# How far a plasma potential perturbation reaches from a reactor edge

An asymmetry at the edge of a parallel-plate reactor shifts the radio-frequency plasma potential there. The chain below finds the distance over which that shift dies away. Stop at each **Predict** and write down an answer before reading on.

**Model.** A uniform plasma slab of thickness $L$ fills $-L/2<z<L/2$. A sheath of fixed width $s$ separates each face from a flat, perfectly conducting electrode, so the electrode gap is $L+2s$. The edge is a straight line at $x=0$, the reactor extends to large $x$, and nothing varies along $y$.

**Conventions.** Phasors carry the factor $e^{j\omega t}$, with $j^2=-1$, and the physical quantity is the real part. The phasor $\phi$ is the *deviation* of the plasma potential from its laterally uniform value. The electrode potentials are prescribed and independent of $x$, so the deviation is zero on both electrodes. The plasma frequency $\omega_p$ is defined by $\omega_p^2=ne^2/(\varepsilon_0 m)$, with electron density $n$, elementary charge $e$ and electron mass $m$.

## Problem 1. How well does the plasma conduct sideways?

Electrons in a field $E$ lose momentum to the gas at a constant rate $\nu$. Ions are taken as immobile at frequency $\omega$. Find the complex conductivity $\sigma$.

**Predict.** Which quantity plays the part of an inductance?

**Solution.** The momentum balance for the mean electron velocity $v$ is

$$m\frac{dv}{dt}=-eE-m\nu v .$$

With $d/dt\to j\omega$,

$$v=-\frac{eE}{m(\nu+j\omega)} .$$

The current density is $J=-nev=\sigma E$, hence

$$\sigma=\frac{\varepsilon_0\omega_p^2}{\nu+j\omega}.$$

The resistivity $1/\sigma$ has a real part proportional to $\nu$ and an imaginary part proportional to $+\omega$. The second part is inductive and comes from electron inertia.

The displacement current density in the plasma is $j\omega\varepsilon_0E$. Dropping it beside $\sigma E$ requires

$$\frac{\omega\,|\nu+j\omega|}{\omega_p^2}\ll 1 .$$

## Problem 2. How does the perturbation leak to the electrodes?

Treat each sheath as a vacuum capacitor carrying displacement current. Find the current leaving the plasma per unit electrode area when its potential deviates by $\phi$.

**Predict.** Do the two sheaths act in series or in parallel?

**Solution.** The deviation $\phi$ appears across both sheaths, with the plasma on the same side of each voltage. Current therefore leaves through both faces at once, and the sheaths act in parallel. One sheath has capacitance $\varepsilon_0/s$ per area and carries $j\omega\varepsilon_0\phi/s$. The total is

$$J_{\text{leak}}=Y\phi,\qquad Y=\frac{2j\omega\varepsilon_0}{s}.$$

A series connection would give $j\omega\varepsilon_0/(2s)$, which is smaller by a factor of 4. That is the connection met by a current crossing the gap from one electrode to the other.

Using a local capacitor at each $x$ requires the potential to change little over a lateral distance $s$. If $\gamma$ is the propagation constant found below, this means $s|\gamma|\ll1$.

## Problem 3. Which equation governs the spread?

Suppose $\phi$ is uniform across the thickness $L$, and the lateral electric field is $-d\phi/dx$. Combine Problems 1 and 2 into one equation for $\phi(x)$.

**Predict.** Should a thicker plasma make the perturbation reach farther or less far?

**Solution.** Let $K$ be the lateral current per unit width along $y$. Then

$$K=-\sigma L\frac{d\phi}{dx}.$$

In a strip between $x$ and $x+dx$, the lateral current lost equals the leakage:

$$K(x)-K(x+dx)=Y\phi\,dx
\quad\Longrightarrow\quad
-\frac{dK}{dx}=Y\phi .$$

Inserting $K$ gives

$$\frac{d^2\phi}{dx^2}=\gamma^2\phi,\qquad
\gamma^2=\frac{Y}{\sigma L}=\frac{2j\omega(\nu+j\omega)}{sL\,\omega_p^2}.$$

A larger $L$ lowers $|\gamma|$, so the perturbation reaches farther: the lateral path conducts better while the leakage per area stays the same.

Replacing $j\omega$ by $\partial/\partial t$ turns this into

$$\frac{\partial^2\phi}{\partial x^2}=\frac{2}{sL\,\omega_p^2}\left(\frac{\partial^2\phi}{\partial t^2}+\nu\frac{\partial\phi}{\partial t}\right).$$

This is a telegraph equation. The second time derivative comes from electron inertia and sheath capacitance, and the first from collisions and sheath capacitance.

## Problem 4. What is the damping length for any collision rate?

The edge imposes $\phi(0)=\phi_0$, and $\phi$ stays bounded at large $x$. Define the damping length $\lambda$ as the distance over which the amplitude falls by a factor $e$. Find $\lambda$ for arbitrary $\nu/\omega$.

**Predict.** What should happen to $\lambda$ as $\nu\to0$?

**Solution.** The bounded solution is $\phi=\phi_0e^{-\gamma x}$, with the root that has a positive real part. Write $\gamma=\alpha+j\beta$, so that $\lambda=1/\alpha$. The real part and the modulus of $\gamma^2$ give

$$\alpha^2-\beta^2=-\frac{2\omega^2}{sL\omega_p^2},\qquad
\alpha^2+\beta^2=\frac{2\omega\sqrt{\omega^2+\nu^2}}{sL\omega_p^2}.$$

Adding and halving,

$$\alpha^2=\frac{\omega\left(\sqrt{\omega^2+\nu^2}-\omega\right)}{sL\,\omega_p^2},$$

and therefore

$$\lambda=\omega_p\sqrt{\frac{sL}{\omega\left(\sqrt{\omega^2+\nu^2}-\omega\right)}}
=\frac{\omega_p}{\nu}\sqrt{\frac{sL\left(\sqrt{\omega^2+\nu^2}+\omega\right)}{\omega}} .$$

As $\nu\to0$, the last form tends to $\omega_p\sqrt{2sL}/\nu$ and grows without bound. The model then has no resistance left to absorb energy, and the perturbation travels as an undamped wave.

## Problem 5. What remains when collisions are frequent?

Take $\nu\gg\omega$. Find the damping length, the phase of the perturbation, and the first correction in $\omega/\nu$.

**Predict.** Is the damping length $1/|\gamma|$, or something longer?

**Solution.** In this limit $\nu+j\omega\to\nu$, so

$$\gamma^2\to\frac{2j\omega\nu}{sL\,\omega_p^2}.$$

Since $(1+j)^2=2j$, the root with positive real part is

$$\gamma=\frac{1+j}{\lambda_0},\qquad
\boxed{\lambda_0=\omega_p\sqrt{\frac{sL}{\omega\nu}}}.$$

The modulus is $|\gamma|=\sqrt2/\lambda_0$, so the damping length is longer than $1/|\gamma|$ by a factor $\sqrt2$.

For real $\phi_0$ the perturbation in time is

$$\phi(x,t)=\phi_0\,e^{-x/\lambda_0}\cos\!\left(\omega t-\frac{x}{\lambda_0}\right).$$

The phase lags by one radian per damping length. Over a full wavelength $2\pi\lambda_0$ the amplitude falls to 0.00187 of its starting value.

For the correction, set $r=\omega/\nu$ in the result of Problem 4:

$$\frac{\lambda}{\lambda_0}=\sqrt{r+\sqrt{1+r^2}}=1+\frac{r}{2}+\dots$$

The ratio exceeds 1 for every $r>0$, so the collisional formula underestimates the length of Problem 4.

## Problem 6. When may the slab be treated as a thin sheet?

Problem 3 assumed that $\phi$ is uniform across the plasma and that the electric field is a pure gradient. Turn both premises into conditions on the lengths.

**Predict.** Does the finite thickness lengthen or shorten the damping length when $\nu\gg\omega$?

**Solution, part a: thickness.** In a uniform conductor, current conservation gives $\nabla^2\phi=0$. A solution even in $z$ that decays along $x$ is

$$\phi=A\cos(\kappa z)\,e^{-\kappa x}.$$

At $z=L/2$ the current density leaving the plasma is $-\sigma\,\partial\phi/\partial z$, and it must equal $j\omega\varepsilon_0\phi/s$. With the $\gamma^2$ of Problem 3 this becomes

$$\kappa\tan\frac{\kappa L}{2}=\frac{j\omega\varepsilon_0}{\sigma s}=\frac{\gamma^2L}{2}.$$

Using $\tan u= u+u^3/3+\dots$ gives, to first order in the correction,

$$\kappa\approx\gamma\left(1-\frac{\gamma^2L^2}{24}\right).$$

For $\nu\gg\omega$, insert $\gamma=(1+j)/\lambda_0$ and take the real part:

$$\operatorname{Re}\kappa\approx\frac{1}{\lambda_0}\left(1+\frac{L^2}{12\lambda_0^2}\right).$$

The thickness shortens the damping length. The thin-sheet premise is $L^2\ll12\lambda_0^2$.

**Solution, part b: induction.** The lateral current returns in equal halves through the two electrodes. By Ampère's law, with current density $K/L$, the magnetic field strength is $Kz/L$ inside the upper half of the plasma and $K/2$ in the upper sheath. The flux between midplane and electrode, per unit length along $x$, is

$$\mu_0K\left(\frac{L}{8}+\frac{s}{2}\right).$$

The induced voltage per length is $\omega$ times this flux in magnitude. The voltage per length that drives the current through the plasma is $K/(|\sigma|L)$. Problem 3 gives $|\sigma|L=2\omega\varepsilon_0/(s|\gamma|^2)$, so with $\mu_0\varepsilon_0=1/c^2$ the ratio of the two is

$$\rho=\left(\frac{\omega}{c|\gamma|}\right)^2\left(1+\frac{L}{4s}\right).$$

The gradient field of Problem 3 requires $\rho\ll1$.

## Problem 7. Nitrogen at 40.68 MHz and 150 Pa

Apply the chain to a model nitrogen discharge at this frequency and pressure. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| gas temperature $T_g$ | 400 K |
| momentum-transfer rate coefficient $k_m$ | 10⁻¹³ $\mathrm{m^3/s}$ |
| electron density $n$ | 2 × 10¹⁶ $\mathrm{m^{-3}}$ |
| width of each sheath $s$ | 1 mm |
| plasma thickness $L$ | 20 mm |

Find the damping length, test the premises, and find where the amplitude has dropped to one tenth.

**Predict.** Is the reach closer to the sheath width or to the plasma thickness?

**Solution, step 1: the rates.** The ideal gas law gives the gas density $n_g=p/(k_BT_g)$, which is 2.72 × 10²² $\mathrm{m^{-3}}$. The other rates follow:

- collision rate $\nu=n_gk_m$: 2.72 × 10⁹ $\mathrm{s^{-1}}$
- angular frequency $\omega=2\pi f$: 2.56 × 10⁸ $\mathrm{s^{-1}}$
- plasma frequency $\omega_p$: 7.98 × 10⁹ $\mathrm{s^{-1}}$

The ratio $\nu/\omega$ is 10.6, so the collisional formula applies with a first correction of relative size $\omega/(2\nu)$, here 0.0471.

**Step 2: the length.** The boxed formula gives

$$\lambda_0=\omega_p\sqrt{\frac{sL}{\omega\nu}},$$

which is **42.8 mm**. The formula of Problem 4, which keeps electron inertia, gives 44.9 mm. Both exceed the plasma thickness, so the reach is closer to $L$ than to $s$.

**Step 3: the premises.** Each quantity below has to be small compared with 1.

| Premise | Quantity | Value |
|---|---|---|
| plasma displacement current dropped | $\omega\lvert\nu+j\omega\rvert/\omega_p^2$ | 0.011 |
| sheath acts locally | $s\lvert\gamma\rvert$ | 0.033 |
| thin sheet | $L^2/(12\lambda_0^2)$ | 0.018 |
| induction dropped | $\rho$ | 0.0040 |

All four lie below one twentieth. As a further test, solving the tangent equation of Problem 6 numerically, with electron inertia kept, gives a damping length of 43.9 mm. This agrees with the thin-sheet value of Problem 4 to within 3 percent.

**Step 4: the reach.** The amplitude falls as $e^{-x/\lambda}$, so it reaches one tenth at $x=\lambda\ln10$. With the $\lambda$ of Problem 4 this is 103 mm from the edge.

**Predict once more.** The pressure doubles while $T_g$, $k_m$, $n$, $s$ and $L$ stay fixed. What happens to $\lambda_0$?

The collision rate doubles with the gas density, and $\lambda_0\propto\nu^{-1/2}$. The length shrinks by a factor $\sqrt2$, to 30.3 mm. These lengths belong to the model with its assumed parameters.

The plot below shows the damping length against pressure at 40.68 MHz, with $T_g$, $k_m$, $n$, $s$ and $L$ held at the values in the table of assumed parameters. The full result $\lambda$ approaches $\lambda_0\propto p^{-1/2}$ at high pressure and the steeper limit $\omega_p\sqrt{2sL}/\nu\propto p^{-1}$ at low pressure. The two limits cross at $\nu=2\omega$, here 28.2 Pa, and $\lambda$ lies above both throughout.

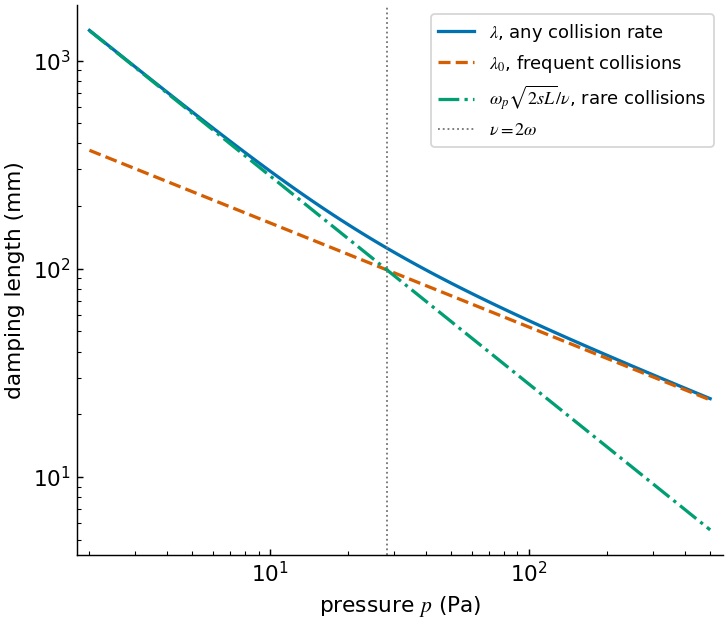

